# Appendix: The tetrahedron integral of an energy denominator

## 1. Statement and conventions

Let $T$ be a tetrahedron in reciprocal space with vertices $\mathbf k_1,\dots,\mathbf k_4$ and volume $V_T>0$. Write a point as $\mathbf k=\sum_i\lambda_i\mathbf k_i$ with $\sum_i\lambda_i=1$, so that $T$ is the set on which all four barycentric coordinates $\lambda_i$ are non-negative. Let the energy denominator be real and linear, $D(\mathbf k)=\sum_i\lambda_iD_i$. In Sections 1–4 the vertex values $D_i$ are distinct, and the products

$$P_i=\prod_{j\ne i}(D_i-D_j)\tag{1}$$

are therefore nonzero. The principal value is defined by removing a slab symmetric about the plane $D=0$:

$$I=\lim_{\delta\to0^+}I_\delta,\qquad I_\delta=\int_{T,\;|D|>\delta}\frac{d^3k}{D(\mathbf k)}.\tag{2}$$

The result to be derived is the Rath–Freeman formula

$$\boxed{\,I=3V_T\sum_{i=1}^4\frac{D_i^2\ln|D_i|}{\prod_{j\ne i}(D_i-D_j)}\,}\tag{3}$$

in which $D_i^2\ln|D_i|$ is read as zero when $D_i=0$.

Both derivations use one algebraic fact. For $m\le3$ the power $x^m$ equals its Lagrange interpolant through the four points $D_i$, that is, $x^m=\sum_iD_i^m\prod_{j\ne i}(x-D_j)/P_i$. Comparing the coefficients of $x^3$ gives

$$\sum_i\frac{D_i^m}{P_i}=\begin{cases}0,&m=0,1,2,\\ 1,&m=3.\end{cases}\tag{4}$$

Any polynomial of degree two or less thus drops out of a sum with weights $1/P_i$. In particular, replacing $\ln|D_i|$ by $\ln(|D_i|/E_0)$ leaves (3) unchanged for any $E_0>0$. Energies inside logarithms may accordingly be measured in any common unit.

## 2. Route A: repeated integration over the simplex

This route reduces the volume integral of a function of $D$ to the vertex values of its third antiderivative.

### Mapping to a standard simplex

Introduce coordinates $t_1,t_2,t_3$ by

$$\mathbf k=\mathbf k_1+t_1(\mathbf k_2-\mathbf k_1)+t_2(\mathbf k_3-\mathbf k_2)+t_3(\mathbf k_4-\mathbf k_3).$$

The barycentric coordinates are $1-t_1$, $t_1-t_2$, $t_2-t_3$ and $t_3$, so $T$ corresponds to $1\ge t_1\ge t_2\ge t_3\ge0$. This region has volume $1/6$, and the constant Jacobian is $6V_T$.

Let $h(x)$ be bounded and piecewise continuous, and let $F$ be a twice continuously differentiable function whose second derivative $F''$ is an integral of $h$. Then

$$\int_T h(D)\,d^3k=6V_T\,J_3(D_1,D_2,D_3,D_4),\tag{5}$$

where $J_3$ is the last of the three integrals

$$J_1(a,b)=\int_0^1dt_1\,F'\big(a+t_1(b-a)\big),$$

$$J_2(a,b,c)=\int_0^1dt_1\int_0^{t_1}dt_2\,F''\big(a+t_1(b-a)+t_2(c-b)\big),$$

$$J_3(a,b,c,d)=\int_0^1dt_1\int_0^{t_1}dt_2\int_0^{t_2}dt_3\,h\big(a+t_1(b-a)+t_2(c-b)+t_3(d-c)\big).$$

### The three integrations

The innermost integral of $J_3$ equals the difference of $F''$ between its limits, divided by $d-c$. At the upper limit $t_3=t_2$ the argument is $a+t_1(b-a)+t_2(d-b)$, which is the argument in $J_2(a,b,d)$. At the lower limit it is the argument in $J_2(a,b,c)$. The same step applies to $J_2$ and $J_1$, giving

$$J_3=\frac{J_2(a,b,d)-J_2(a,b,c)}{d-c},\qquad J_2=\frac{J_1(a,c)-J_1(a,b)}{c-b},\qquad J_1=\frac{F(b)-F(a)}{b-a}.\tag{6}$$

These are the recursions of divided differences. They are resolved with the identity

$$\frac1{v-u}\left(\frac1{x-v}-\frac1{x-u}\right)=\frac1{(x-u)(x-v)}.\tag{7}$$

Write $J_1(a,b)=F(a)/(a-b)+F(b)/(b-a)$. In $J_2$ the value $F(a)$ occurs twice, and (7) with $x=a$, $u=b$, $v=c$ combines its coefficients:

$$J_2(a,b,c)=\frac{F(a)}{(a-b)(a-c)}+\frac{F(b)}{(b-a)(b-c)}+\frac{F(c)}{(c-a)(c-b)}.$$

In $J_3$ the values $F(a)$ and $F(b)$ each occur twice, and (7) with $u=c$, $v=d$ combines their coefficients. The values $F(c)$ and $F(d)$ occur once and acquire the factors $1/(c-d)$ and $1/(d-c)$. Each vertex value of $F$ is then divided by the product of the three differences (1). With (5) this is the Hermite–Genocchi formula

$$\int_T h(D)\,d^3k=6V_T\sum_i\frac{F(D_i)}{P_i}.\tag{8}$$

### Passage to the principal value

The function $1/x$ is unbounded, so (8) is applied to the function $h_\delta$ that equals $1/x$ for $|x|>\delta$ and zero otherwise. The left side of (8) is then $I_\delta$. A continuous integral of $h_\delta$ is $\ln\max(|x|,\delta)$, and two further integrations give

$$F_\delta(x)=\int_0^x(x-y)\ln\max(|y|,\delta)\,dy.$$

The logarithm is integrable at the origin, so the corresponding function exists for $\delta=0$:

$$F_0(x)=\int_0^x(x-y)\ln|y|\,dy=\tfrac12x^2\ln|x|-\tfrac34x^2.\tag{9}$$

Both functions are even in $x$, and their integrands agree for $|y|\ge\delta$. Hence

$$0\le F_\delta(x)-F_0(x)\le|x|\int_0^\delta\ln\frac{\delta}{y}\,dy=|x|\,\delta.\tag{10}$$

The right side of (8) contains four values of $F_\delta$, and by (10) each converges to the value of $F_0$. The limit (2) therefore exists and equals

$$I=6V_T\sum_i\frac{\tfrac12D_i^2\ln|D_i|-\tfrac34D_i^2}{P_i}.$$

The term $-\tfrac34D_i^2$ sums to zero by (4), and what remains is (3).

## 3. Route B: slicing by planes of constant denominator

This route finds the distribution of $D$ over the tetrahedron by geometry and then evaluates a one-dimensional principal value. Number the vertices so that $D_1<D_2<D_3<D_4$. Let $N(E)$ be the volume of the part of $T$ with $D<E$, and let $g(E)=dN/dE$.

### Corner tetrahedra

The plane $D=E$ meets the line through $\mathbf k_i$ and $\mathbf k_j$ at

$$\mathbf p_{ij}=\mathbf k_i+\tau_{ij}(\mathbf k_j-\mathbf k_i),\qquad\tau_{ij}=\frac{E-D_i}{D_j-D_i}.\tag{11}$$

Let $C_i$ be the tetrahedron formed by $\mathbf k_i$ and the three points $\mathbf p_{ij}$ with $j\ne i$. Its edges from $\mathbf k_i$ are those of $T$ multiplied by the factors $\tau_{ij}$, which may be negative or exceed one. A determinant is linear in each column, so

$$\operatorname{vol}C_i=V_T\prod_{j\ne i}|\tau_{ij}|=V_T\frac{|E-D_i|^3}{|P_i|}.\tag{12}$$

With the chosen ordering, $P_1$ and $P_3$ are negative, while $P_2$ and $P_4$ are positive.

### The enclosed volume

**For $D_1<E\le D_2$** the region below the plane is $C_1$, and $N=-V_T(E-D_1)^3/P_1$.

**For $D_2<E\le D_3$** the tetrahedron $C_1$, defined by $\lambda_2,\lambda_3,\lambda_4\ge0$ and $D\le E$, protrudes through the face opposite $\mathbf k_1$. The protruding part has $\lambda_1<0$. Eliminating $\lambda_2$ from $D$ gives

$$D-D_2=(-\lambda_1)(D_2-D_1)+\lambda_3(D_3-D_2)+\lambda_4(D_4-D_2).$$

The conditions $-\lambda_1,\lambda_3,\lambda_4\ge0$ and $D\le E$ therefore define $C_2$. They imply $\lambda_3+\lambda_4\le(E-D_2)/(D_3-D_2)\le1$, and thus $\lambda_2\ge0$. So $C_2$ lies within $C_1$ and is the protruding part. Subtracting its volume gives

$$N=-V_T\left[\frac{(E-D_1)^3}{P_1}+\frac{(E-D_2)^3}{P_2}\right].$$

**For $D_3<E\le D_4$** the region above the plane is $C_4$, so $N=V_T+V_T(E-D_4)^3/P_4$. Expanding the cubes and using (4) shows that $\sum_i(E-D_i)^3/P_i=-1$. Hence $N$ equals $-V_T$ times the sum of $(E-D_i)^3/P_i$ over $i=1,2,3$.

**For $E>D_4$** the same identity writes $N=V_T$ as $-V_T$ times the sum over all four vertices.

With the notation $x_+=\max(x,0)$, these cases and the case $N=0$ for $E\le D_1$ combine into

$$N(E)=-V_T\sum_i\frac{(E-D_i)_+^3}{P_i},\qquad g(E)=-3V_T\sum_i\frac{(E-D_i)_+^2}{P_i}.\tag{13}$$

The density $g$ is piecewise quadratic, is continuously differentiable, and vanishes outside $[D_1,D_4]$.

### The one-dimensional integral

The slice between $E$ and $E+dE$ has volume $g(E)\,dE$, and the integrand on it is $1/E$. The slab removed in (2) becomes the interval $|E|\le\delta$. Choose any $\Lambda>\max(D_4,0)$ as a common upper limit and insert (13):

$$I=\mathcal P\!\int_{D_1}^{\Lambda}\frac{g(E)}{E}\,dE=-3V_T\sum_i\frac1{P_i}\,\mathcal P\!\int_{D_i}^{\Lambda}\left(E-2D_i+\frac{D_i^2}{E}\right)dE.\tag{14}$$

For $D_i>0$ the integral of $1/E$ is $\ln(\Lambda/D_i)$. For $D_i<0$ the two sides of the excluded interval give $\ln(\delta/|D_i|)+\ln(\Lambda/\delta)=\ln(\Lambda/|D_i|)$. For $D_i=0$ the term in $1/E$ is absent. In all three cases

$$\mathcal P\!\int_{D_i}^{\Lambda}\frac{(E-D_i)^2}{E}\,dE=\tfrac12\Lambda^2-2\Lambda D_i+\left(\tfrac32+\ln\Lambda\right)D_i^2-D_i^2\ln|D_i|.\tag{15}$$

The first three terms form a quadratic polynomial in $D_i$ whose coefficients are the same for every vertex. They vanish from (14) by (4), and $\Lambda$ disappears with them. The last term, multiplied by $-3V_T/P_i$ and summed, gives (3).

As a check with a sign change, take vertex values $(-1,1,2,4)$ in an arbitrary energy unit. Then $g/V_T$ is $(E+1)^2/10$ on $[-1,1]$, $(E+1)^2/10-(E-1)^2/2$ on $[1,2]$, and $(4-E)^2/10$ on $[2,4]$. Numerical integration, with $E$ and $-E$ paired on the first interval, gives $I/V_T$ = 0.83178. Formula (3) gives $\tfrac65\ln2$ = 0.83178.

When does (3) differ from simply evaluating $1/D$ at the centroid, where $D=\bar D$? The plot compares $I/V_T$ with $1/\bar D$ as the four vertex values are shifted together, keeping them at $\bar D\pm\tfrac12$ and $\bar D\pm\tfrac52$, so that the check above is the case $\bar D=\tfrac32$. The two agree far from the plane $D=0$, but once that plane cuts the tetrahedron, for $\bar D<\tfrac52$, the principal value passes through a finite maximum and tends to zero with $\bar D$, while the centroid estimate diverges.

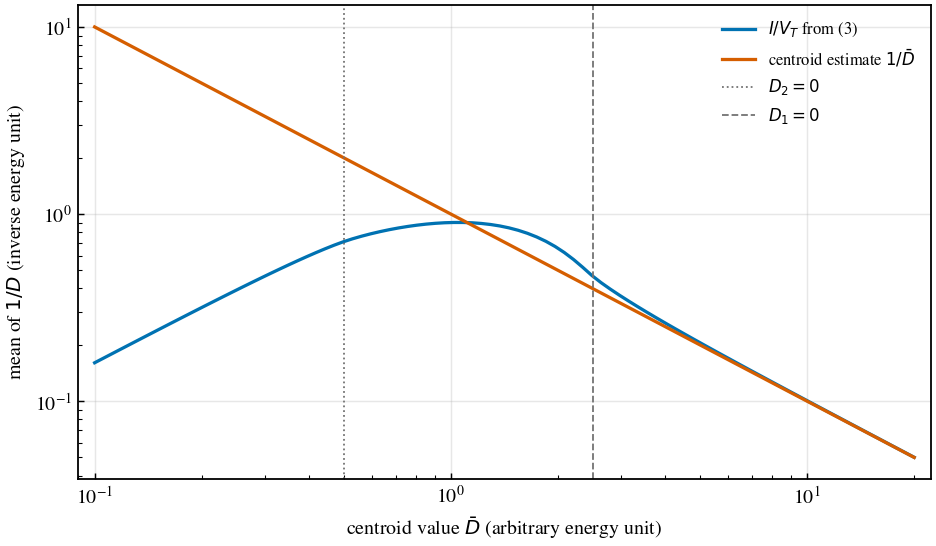

## 4. What each route assumes

**Premises common to both.** The tetrahedron has nonzero volume, the numerator is constant, and $D$ is real and linear with distinct vertex values. No condition is placed on the signs of the $D_i$.

The symmetry of the exclusion in (2) is also a premise. If the slab $-\delta<D<\kappa\delta$ with $\kappa>0$ is removed instead, the integral changes by $-\int_\delta^{\kappa\delta}g(E)\,dE/E$, which tends to $-g(0)\ln\kappa$. The prescription therefore matters when the plane $D=0$ passes through the interior of $T$.

The effect of linearization can be bounded when the denominator stays away from zero. Suppose that a nonlinear denominator $\tilde D$ obeys $|\tilde D-D|\le\eta$ on $T$, and that $D\ge D_{\min}>\eta$. Then $|1/\tilde D-1/D|\le\eta/[D(D_{\min}-\eta)]$, and the integral of $1/\tilde D$ differs from $I$ by at most $\eta I/(D_{\min}-\eta)$.

**Route A** uses linearity to make the argument of $h$ linear in each $t_i$, so that every integration produces a further antiderivative. It uses distinctness for the divisions in (6). It needs no ordering of the vertices and no knowledge of the shapes of the sections. Its analytic premise is a bounded, piecewise continuous integrand, which is why it needs the cutoff and the estimate (10). In return, (8) holds for any such $h$.

**Route B** uses linearity to make the level surfaces parallel planes, and it needs the strict ordering to identify the regions and the signs of the $P_i$. It requires no antiderivative in three dimensions, since the singularity is confined to the elementary integral of $1/E$. In return it supplies $N(E)$ and $g(E)$, from which the integral of a function of $D$ follows by a single quadrature.

Neither derivation uses a result of the other; they share the identity (4). They can also be compared before the singular integral is taken. Choosing $F(x)=-(E-x)_+^3/6$ makes $h$ equal to one for $x<E$ and zero for $x>E$, and (8) then reproduces the volume $N(E)$ that Route B obtained geometrically.

## 5. Coincident vertex values

Let all $D_i\ge0$, with some of them equal. Approach these values from above through decreasing, distinct values. The integrand $1/D$ increases at every point, so by the monotone convergence theorem the integral is the limit of (3).

Put $G(x)=x^2\ln x$. The terms of (3) that belong to $r$ merging vertices form a divided difference of $G(x)/\prod_j(x-D_j)$, where $j$ runs over the other vertices. At a positive common value, this tends to the derivative of order $r-1$ divided by $(r-1)!$. A pair merging at zero contributes nothing, because $G$ and $G'$ both tend to zero there. For distinct positive $a$, $c$, $d$ the results are:

| Vertex values | $I/(3V_T)$ |
|---|---|
| $a,a,c,d$ | $\dfrac{a}{(a-c)(a-d)}+\dfrac{c^2\ln(c/a)}{(c-a)^2(c-d)}+\dfrac{d^2\ln(d/a)}{(d-a)^2(d-c)}$ |
| $a,a,a,d$ | $\dfrac{d^2\ln(d/a)-a(d-a)-\frac32(d-a)^2}{(d-a)^3}$ |
| $a,a,c,c$ | $\dfrac{a+c}{(c-a)^2}-\dfrac{2ac\ln(c/a)}{(c-a)^3}$ |
| $a,a,a,a$ | $\dfrac1{3a}$ |
| $0,0,c,d$ | $\dfrac{\ln(c/d)}{c-d}$ |

The first two rows extend to $d=0$, and the last tends to $1/c$ as $d\to c$. For vertex values $(0,0,0,d)$ the corner volume gives $N=V_T[1-(1-E/d)^3]$ on $0<E<d$. The density then tends to $3V_T/d$ as $E\to0^+$, and the integral diverges logarithmically.

## 6. Reduction of the Lindhard sum

Take zero temperature, twofold spin degeneracy, unit matrix elements, and bands periodic in reciprocal space with $\varepsilon_{n,-\mathbf k}=\varepsilon_{n\mathbf k}$. The occupation $f$ is one below the Fermi energy $E_F$ and zero above it. With the sign chosen to make it non-negative, the static susceptibility per volume is

$$\chi(\mathbf q)=\frac2{(2\pi)^3}\sum_{n,m}\int_{\rm BZ}d^3k\,\frac{f_{n\mathbf k}-f_{m,\mathbf k+\mathbf q}}{\varepsilon_{m,\mathbf k+\mathbf q}-\varepsilon_{n\mathbf k}}.$$

Let a prime denote the state $(m,\mathbf k+\mathbf q)$, and write $f-f'=f(1-f')-f'(1-f)$. The substitution $\mathbf k\to-\mathbf k-\mathbf q$, with $n$ and $m$ exchanged, shows that the two parts contribute equally:

$$\chi(\mathbf q)=\frac4{(2\pi)^3}\sum_{n,m}\int_{\rm BZ}d^3k\,\frac{f(1-f')}{D},\qquad D=\varepsilon'-\varepsilon.\tag{16}$$

Divide the zone into tetrahedra and interpolate $\varepsilon$ and $\varepsilon'$ linearly in each. The region $f(1-f')=1$ is then selected by two plane cuts of the form $s<0$, first with $s=\varepsilon-E_F$ and then with $s=E_F-\varepsilon'$.

For each cut, number the vertices by increasing $s$ and define $\mathbf p_{ij}$ as in (11), with $\tau_{ij}=s_i/(s_i-s_j)$. If no vertex has $s<0$ the tetrahedron is discarded, and if all four do it is kept whole. One such vertex leaves a corner tetrahedron. Two or three leave a convex body with two triangular and three quadrilateral faces, which splits into three tetrahedra. The volume fractions below are the absolute determinants of the barycentric coordinates of each piece.

| Vertices with $s<0$ | Piece | Volume fraction |
|---|---|---|
| one | $\mathbf k_1,\mathbf p_{12},\mathbf p_{13},\mathbf p_{14}$ | $\tau_{12}\tau_{13}\tau_{14}$ |
| two | $\mathbf k_1,\mathbf p_{13},\mathbf p_{14},\mathbf k_2$ | $\tau_{13}\tau_{14}$ |
| | $\mathbf p_{13},\mathbf p_{14},\mathbf k_2,\mathbf p_{23}$ | $(1-\tau_{13})\tau_{14}\tau_{23}$ |
| | $\mathbf p_{14},\mathbf k_2,\mathbf p_{23},\mathbf p_{24}$ | $(1-\tau_{14})\tau_{23}\tau_{24}$ |
| three | $\mathbf k_1,\mathbf k_2,\mathbf k_3,\mathbf p_{14}$ | $\tau_{14}$ |
| | $\mathbf k_2,\mathbf k_3,\mathbf p_{14},\mathbf p_{24}$ | $(1-\tau_{14})\tau_{24}$ |
| | $\mathbf k_3,\mathbf p_{14},\mathbf p_{24},\mathbf p_{34}$ | $(1-\tau_{14})(1-\tau_{24})\tau_{34}$ |

In each case the fractions add up to $N/V_T$ of (13), with $s_i$ in place of $D_i$ and $E=0$. Applying the second cut to every piece from the first leaves at most nine tetrahedra. On each of them $D$ is linear, so (3) or one of its limits applies with the volume and vertex values of that piece.

On the retained region $D=(\varepsilon'-E_F)+(E_F-\varepsilon)$ is a sum of two non-negative terms. It vanishes where the two Fermi planes meet. An edge along their intersection gives the case $(0,0,c,d)$, which is finite. The divergent case $(0,0,0,d)$ requires the two planes to coincide over a face, which is perfect nesting of the interpolated Fermi surfaces.

## 7. One mesh tetrahedron of a model hexagonal metal

Consider a model wiring metal with a hexagonal lattice. Its assumed parameters are the lattice constants $a_{\rm h}$ = 0.30 nm and $c_{\rm h}$ = 0.48 nm, a single band $\varepsilon=\hbar^2k^2/2m_e$ in the first zone with the free-electron mass, and $E_F$ = 1.3 eV. The numbers that follow belong to this model.

The basal reciprocal vectors have length $4\pi/(\sqrt3a_{\rm h})$ and enclose the angle $\pi/3$; the axial one has length $2\pi/c_{\rm h}$. Divide each basal vector into 12 steps and the axial one into 8 steps. At the mesh point $(n_1,n_2,n_3)$,

$$\varepsilon=A\,(n_1^2+n_1n_2+n_2^2)+B\,n_3^2,$$

with $A$ = 0.1547 eV and $B$ = 0.1020 eV. Take $\mathbf q=(1,0,-4)$ in mesh steps, and the following tetrahedron, of volume $V_T$ = 0.959 nm⁻³.

| Vertex | Mesh point | $\varepsilon$ (eV) | $\varepsilon'$ (eV) | $D$ (eV) |
|---|---|---|---|---|
| 1 | $(1,1,2)$ | 0.872 | 1.491 | 0.619 |
| 2 | $(2,1,2)$ | 1.491 | 2.420 | 0.928 |
| 3 | $(1,2,2)$ | 1.491 | 2.265 | 0.774 |
| 4 | $(1,1,3)$ | 1.382 | 1.185 | -0.197 |

Vertex 1 lies below $E_F$ and the other three lie above it. With the labels of this table, the first cut leaves $(\mathbf k_1,\mathbf p_{12},\mathbf p_{13},\mathbf p_{14})$, which has a fraction 0.401 of the volume. At its vertices $E_F-\varepsilon'$ takes the values -0.191, -0.833, -0.726 and 0.065 eV. Three are negative, so the second cut gives three pieces. The subdivision holds for any numbering of the retained vertices among themselves, and the order just listed is used.

| Piece | Volume divided by $V_T$ | Vertex values of $D$ (eV) | Mean of $1/D$ (eV⁻¹) |
|---|---|---|---|
| 1 | 0.298 | 0.619, 0.833, 0.726, 0.109 | 1.87 |
| 2 | 0.0946 | 0.833, 0.726, 0.109, 0 | 3.05 |
| 3 | 0.00682 | 0.726, 0.109, 0, 0 | 9.22 |

The first two means follow from (3). The third piece has an edge on the intersection of the Fermi planes and takes the form for $(0,0,c,d)$. The three integrals add up to 0.8711 eV⁻¹ nm⁻³, and direct integration of $1/D$ over the doubly cut region, without this subdivision, gives 0.8711 eV⁻¹ nm⁻³. By (16), this mesh tetrahedron contributes 0.0140 eV⁻¹ nm⁻³ to $\chi(\mathbf q)$ of the model.